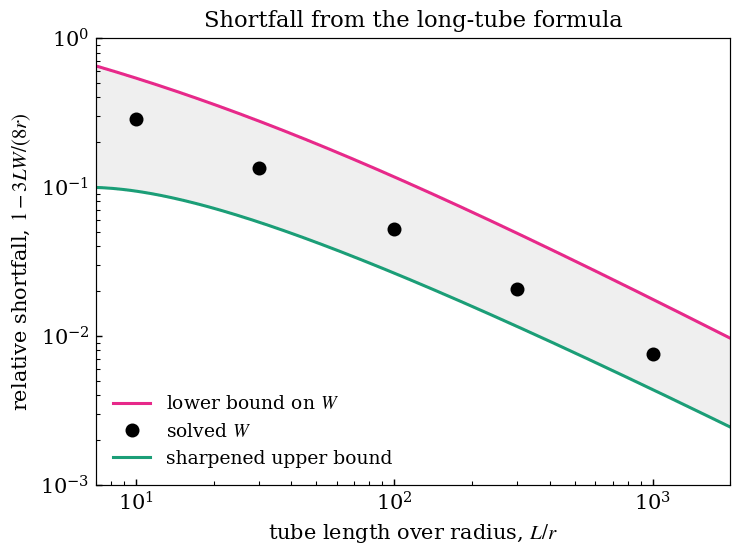

**Exercise**

Gas enters a circular tube of radius $r$ and length $L$ with cosine-distributed directions. Molecules never meet each other, and the walls scatter them diffusely without loss. $W$ is the fraction that reaches the far end; the dots come from numerical solution of the wall-flux equation.

Let $K(s)$ be the probability per axial length that a flight from the wall lands a distance $s$ further along an endless tube. The teal curve is

$$\frac{T}{4r^2L},\qquad T(L)=\int_0^L s^3K(s)\,ds .$$

(a) For $s\gg r$, does $K$ die out exponentially on the scale of $r$, or as $Cr^3/s^4$? Decide from the teal curve between $L/r=100$ and $1000$, and estimate $C$ if it applies.

(b) An engineer proposes $W=8r/[3(L+ar)]$, with a constant $a$ fitted to the leftmost dot. Is this formula admissible at $L/r=1000$?

**Solution**

(a) Multiplying the teal height by $4L/r$ gives $T/r^3$. The readings are about 0.026 and 0.0044, so

$$\frac{T}{r^3}\approx 4(100)(0.026)=10.4,\qquad 4(1000)(0.0044)=17.6 .$$

Flights between $100r$ and $1000r$ therefore add about 7.2. An exponential tail would add practically nothing, and the teal curve would fall by a full factor of 10. The power law adds $C\ln 10$, so $C\approx7.2/2.30\approx3$. Long flights are rare, but the weight $s^3$ makes every decade of flight length count equally.

(b) The proposed formula has the relative shortfall

$$1-\frac{L}{L+ar}=\frac{a}{L/r+a}.$$

The leftmost dot lies at about 0.28, which gives $a\approx2.8/0.72\approx3.9$. At $L/r=1000$ the formula then predicts $3.9/1003.9\approx0.0039$. This lies below the teal curve, so the predicted $W$ exceeds a proven upper bound: the formula is inadmissible there.

Refitting $a$ only postpones the failure. A fixed end correction keeps (shortfall) $\times\,L/r$ below $a$, whereas the power-law tail makes its minimum, $T/(4r^3)$, grow logarithmically without limit.